\section*{Mode displacements from Raman excitation profiles by the transform method}

\subsection*{Problem}

A model of the $1B_u$ absorption band of all-trans octatetraene has two modes that stand for the C=C and C--C stretches, $a$ with $\Omega_a=1600$~cm$^{-1}$ and $b$ with $\Omega_b=1200$~cm$^{-1}$, and further modes that are not specified. All data were made for this exercise and rounded as readings are, so the results belong to the model and not to the real molecule.

The absorbance $A_l$ is read at the wavenumbers $\nu_l=\nu_0+lh$, with $\nu_0=31800$~cm$^{-1}$ and step $h=400$~cm$^{-1}$:

\begin{center}
\begin{tabular}{c|cccccccc}
$l$ & \multicolumn{8}{c}{$A_l$}\\ \hline
0--7 & 0.01 & 0.12 & 0.54 & 0.90 & 0.61 & 0.45 & 0.84 & 1.00 \\
8--15 & 0.61 & 0.42 & 0.56 & 0.53 & 0.31 & 0.21 & 0.23 & 0.19 \\
16--23 & 0.10 & 0.07 & 0.07 & 0.05 & 0.03 & 0.02 & 0.02 & 0.01
\end{tabular}
\end{center}

Raman spectra are excited at three grid points $\nu_p$. The photon count of the first overtone of $a$, divided by that of the fundamental of $a$, is $r$. The count of the fundamental of $b$, divided by that of the fundamental of $a$, is $q$. Both are corrected for detector response and reabsorption.

\begin{center}
\begin{tabular}{cccc}
$p$ & $\nu_p$ (cm$^{-1}$) & $r$ & $q$\\ \hline
3 & 33000 & 0.37 & 0.50 \\
5 & 33800 & 0.89 & 0.58 \\
7 & 34600 & 1.21 & 0.26
\end{tabular}
\end{center}

Each absorbance has the standard error $\sigma=0.005$. Each ratio comes from a separate scan and has the relative standard error $s=4$\,\%. The errors are independent and Gaussian with zero mean.

Take one nondegenerate excited electronic state and a constant transition moment (Condon approximation). Both potential surfaces are harmonic, with the same modes and frequencies and with shifted minima (linear coupling). The molecules are identical and start in the vibrational ground state. All vibronic levels have the same damping $\Gamma$, and the nonresonant term of the polarizability is omitted. Energies are expressed as wavenumbers.

(a) Express the Raman amplitudes through the absorption band. (b) Infer the Huang--Rhys factors $S_a$ and $S_b$ at each excitation wavenumber. (c) Propagate the errors. (d) Combine the estimates and test the model.

\subsection*{Solution}

\paragraph{(a) The transform.}
Let $c_k$ be the annihilation operator of mode $k$ in the ground electronic state. Along the dimensionless coordinate $(c_k+c_k^\dagger)/\sqrt2$ the excited minimum lies at $\Delta_k=\sqrt2\,\lambda_k$, and $S_k=\lambda_k^2$. Measured from the band origin $\nu_e$, the excited-state vibrational Hamiltonian is
\begin{equation}
H=\sum_k\Omega_k\,(c_k^\dagger-\lambda_k)(c_k-\lambda_k).
\end{equation}
By the Kramers--Heisenberg formula, the polarizability for leaving $n$ quanta in mode $k$ is a constant tensor, common to all lines, times
\begin{equation}
\alpha_{n0}^{(k)}=\langle n_k|\frac{1}{\nu_e+H-\nu-i\Gamma}|0\rangle
=i\int_0^\infty e^{i(\nu-\nu_e)\tau-\Gamma\tau}\langle n_k|e^{-iH\tau}|0\rangle\,d\tau .
\end{equation}
For one mode, the state $\exp[\beta(c^\dagger-\lambda)]|0\rangle$ is an eigenstate of $c$ with eigenvalue $\beta$. It solves the Schr\"odinger equation if $i\,d\beta/d\tau=\Omega(\beta-\lambda)$, and $\beta(0)=0$ gives $\beta=\lambda(1-e^{-i\Omega\tau})$. Its projection on $\langle n|$ is $\beta^ne^{-\lambda\beta}/\sqrt{n!}$. Since the modes factorize,
\begin{equation}\label{eq:time}
\alpha_{n0}^{(k)}=\frac{i\lambda_k^n}{\sqrt{n!}}\int_0^\infty e^{i\nu\tau}F(\tau)\,(1-e^{-i\Omega_k\tau})^n\,d\tau ,
\end{equation}
where
\begin{equation}
F(\tau)=\exp\Big[-i\nu_e\tau-\Gamma\tau-\sum_{k'}S_{k'}(1-e^{-i\Omega_{k'}\tau})\Big].
\end{equation}
Define $\Phi(\nu)=i\int_0^\infty e^{i\nu\tau}F\,d\tau$. In the binomial expansion of (\ref{eq:time}), each factor $e^{-i\Omega_k\tau}$ lowers the argument of $\Phi$ by $\Omega_k$, so
\begin{equation}\label{eq:transform}
\alpha_{n0}^{(k)}=\frac{\lambda_k^n}{\sqrt{n!}}\,D_{nk}(\nu),\qquad
D_{nk}(\nu)=\sum_{j=0}^n(-1)^j\binom nj\Phi(\nu-j\Omega_k).
\end{equation}
The function $\Phi$ is the elastic amplitude, so $A\propto\nu\,\mathrm{Im}\,\Phi$ by the optical theorem. It is analytic in the upper half-plane and vanishes at infinity there, and $F(0)=1$ gives $\mathrm{Im}\,\Phi$ the area $\pi$. With $g$ equal to $A/\nu$ normalized to unit area, the Kramers--Kronig relation reads
\begin{equation}
\Phi(\nu)=\mathrm{P}\!\int\frac{g(\nu')}{\nu'-\nu}\,d\nu'+i\pi g(\nu).
\end{equation}
The origin, the damping and the unspecified modes thus enter the Raman amplitudes through the absorption band and need not be known separately.

\paragraph{(b) Inversion.}
As a further premise, take $g$ to be the sinc interpolation of the samples, with zero samples outside the table:
\begin{equation}
g(\nu)=\frac{1}{hZ}\sum_l\frac{A_l}{\nu_l}\,\frac{\sin\pi x_l}{\pi x_l},\qquad
x_l=\frac{\nu-\nu_l}{h},\qquad Z=\sum_l\frac{A_l}{\nu_l}.
\end{equation}
The function
\begin{equation}
K(x)=i\int_0^\pi e^{itx}\,dt=\frac{e^{i\pi x}-1}{x}
\end{equation}
is analytic, vanishes at infinity in the upper half-plane, and has the imaginary part $\sin(\pi x)/x$ for real $x$. Hence $hZ\Phi=\sum_lK(x_l)A_l/\nu_l$. At the integers, $K(0)=i\pi$, $K(m)=-2/m$ for odd $m$, and $K(m)=0$ for the other even $m$. Because $\Omega_k=m_kh$ with $m_a=4$ and $m_b=3$,
\begin{equation}\label{eq:linear}
hD_{nk}(\nu_p)=\frac1Z\sum_lB_l^{nk}A_l,\qquad
B_l^{nk}=\frac1{\nu_l}\sum_{j=0}^n(-1)^j\binom nj K(p-l-jm_k).
\end{equation}

At a given incident photon flux, the count of a line is proportional to $\nu(\nu-n\Omega_k)^3|\alpha_{n0}^{(k)}|^2$. The common tensor cancels in ratios, and (\ref{eq:transform}) gives
\begin{equation}\label{eq:ratios}
r=\Big(\frac{\nu-2\Omega_a}{\nu-\Omega_a}\Big)^3\frac{S_a}{2}\,\frac{|D_{2a}|^2}{|D_{1a}|^2},\qquad
q=\Big(\frac{\nu-\Omega_b}{\nu-\Omega_a}\Big)^3\frac{S_b}{S_a}\,\frac{|D_{1b}|^2}{|D_{1a}|^2}.
\end{equation}
Each $r$ therefore yields $S_a$, and each $q$ yields $S_b/S_a$:

\begin{center}
\begin{tabular}{cccccc}
$p$ & $|hD_{1a}|^2$ & $|hD_{2a}|^2$ & $|hD_{1b}|^2$ & $S_a$ & $S_b/S_a$\\ \hline
3 & 0.142 & 0.147 & 0.141 & 0.837 & 0.483 \\
5 & 0.0519 & 0.139 & 0.0553 & 0.774 & 0.525 \\
7 & 0.0514 & 0.175 & 0.0272 & 0.824 & 0.474
\end{tabular}
\end{center}

\paragraph{(c) Error propagation.}
Work to first order in the errors. Let $y_p$ and $z_p$ be the estimates of $\ln S_a$ and $\ln(S_b/S_a)$ from row $p$. Differentiating (\ref{eq:linear}) gives
\begin{equation}
\delta\ln|D_{nk}|^2=\sum_l\eta_l^{nk}\,\delta A_l-2\frac{\delta Z}{Z},\qquad
\eta_l^{nk}=2\,\mathrm{Re}\,\frac{B_l^{nk}}{\sum_{l'}B_{l'}^{nk}A_{l'}} .
\end{equation}
The term in $Z$ cancels in the ratios (\ref{eq:ratios}), which leaves
\begin{equation}\label{eq:errors}
\delta y_p=\frac{\delta r}{r}+\sum_l(\eta_l^{1a}-\eta_l^{2a})\,\delta A_l,\qquad
\delta z_p=\frac{\delta q}{q}+\sum_l(\eta_l^{1a}-\eta_l^{1b})\,\delta A_l .
\end{equation}
Since $\sum_l\eta_l^{nk}A_l=2$ for every line, a common scale error of the absorbances, such as a wrong concentration, drops out.

Collect the estimates in $\mathbf d=(y_3,y_5,y_7,z_3,z_5,z_7)^{\mathsf T}$ and the coefficients of $\delta A_l$ in the $6\times24$ matrix $J$. The covariance matrix of $\mathbf d$ is
\begin{equation}
V=s^2\,\mathbf 1+\sigma^2JJ^{\mathsf T}.
\end{equation}
The second term correlates the estimates, because they share one absorption spectrum. The square roots of its diagonal elements, for $p=3,5,7$, are 0.3, 1.3 and 2.6\,\% for $S_a$, and 1.1, 2.0 and 4.5\,\% for $S_b/S_a$. Each adds in quadrature to $s$.

\paragraph{(d) Combined estimate.}
With $\theta=(\ln S_a,\ln S_b)^{\mathsf T}$ the model predicts $\mathbf d=X\theta$, where $X$ has three rows $(1,0)$ followed by three rows $(-1,1)$. Minimizing $\chi^2=(\mathbf d-X\theta)^{\mathsf T}V^{-1}(\mathbf d-X\theta)$ gives
\begin{equation}
\hat\theta=L\mathbf d,\qquad L=CX^{\mathsf T}V^{-1},\qquad C=(X^{\mathsf T}V^{-1}X)^{-1}.
\end{equation}
The covariance of $\hat\theta$ separates into a Raman part and an absorption part:
\begin{equation}
LVL^{\mathsf T}=C=s^2LL^{\mathsf T}+\sigma^2(LJ)(LJ)^{\mathsf T}.
\end{equation}
These contribute relative errors of 2.3 and 0.8\,\% to $S_a$, and of 3.4 and 1.6\,\% to $S_b$. The result is
\begin{equation}
S_a=0.811\pm0.020,\qquad S_b=0.403\pm0.015,
\end{equation}
with the correlation coefficient 0.71. The displacements $|\Delta_k|=\sqrt{2S_k}$ have half the relative errors:
\begin{equation}
|\Delta_a|=1.274\pm0.016,\qquad |\Delta_b|=0.898\pm0.017.
\end{equation}
Their signs remain undetermined, since $F$ and (\ref{eq:ratios}) contain $\lambda_k$ through its square.

Six estimates and two parameters leave four degrees of freedom. The minimum is $\chi^2=4.3$, and the probability of a larger value is $(1+\chi^2/2)e^{-\chi^2/2}=0.36$. The model is therefore not rejected at the 5\,\% level.

This test cannot detect a common calibration error in $r$. Multiplying all three $r$ by $e^\epsilon$ adds $\epsilon(1,1,1,0,0,0)^{\mathsf T}=X(\epsilon,\epsilon)^{\mathsf T}$ to $\mathbf d$. Since $LX=\mathbf 1$, both $S_a$ and $S_b$ are multiplied by $e^\epsilon$, while the residuals stay the same.

The data were made from the assumed values $S_a=0.8$, $S_b=0.4$ and $\nu_e=33000$~cm$^{-1}$, with scatter added to the ratios. The damping and the other modes were represented by a factor $e^{-\gamma^2\tau^2/2}$ in $F$, with an assumed $\gamma=400$~cm$^{-1}$. The step from (\ref{eq:time}) to (\ref{eq:transform}) does not depend on the form of $F$, so the transform applies, and the inversion recovers both Huang--Rhys factors within two standard errors.

The combination of the estimates in (d) is shown for $S_a$ by likelihood curves, each a Gaussian in $\ln S_a$ scaled to unit height, with its variance taken from the diagonal of $V$ for a single row and of $C$ for the combined estimate. Although the measured $r$ rises from 0.37 to 1.21, the curves from the three excitation wavenumbers overlap, with relative standard errors between 4.0 and 4.8\,\%. The combined curve is narrower, at 2.5\,\%, and peaks at $S_a=0.811$, within one standard error of the assumed value.

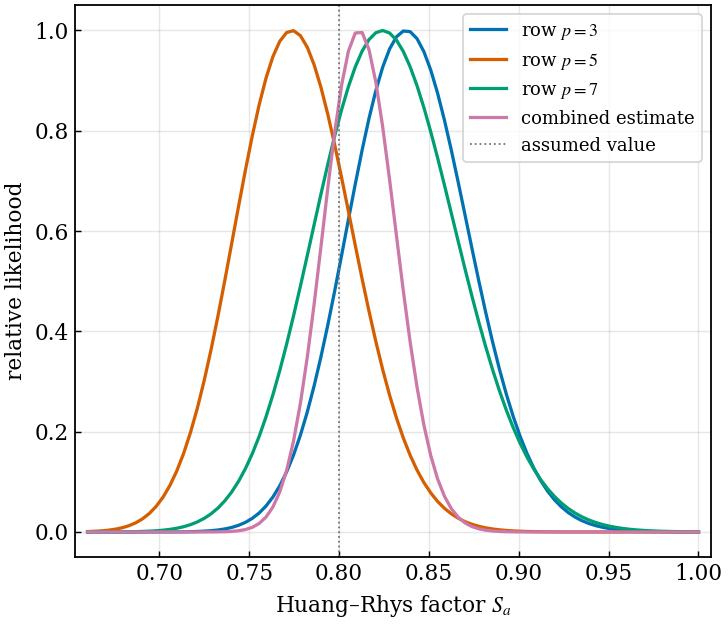

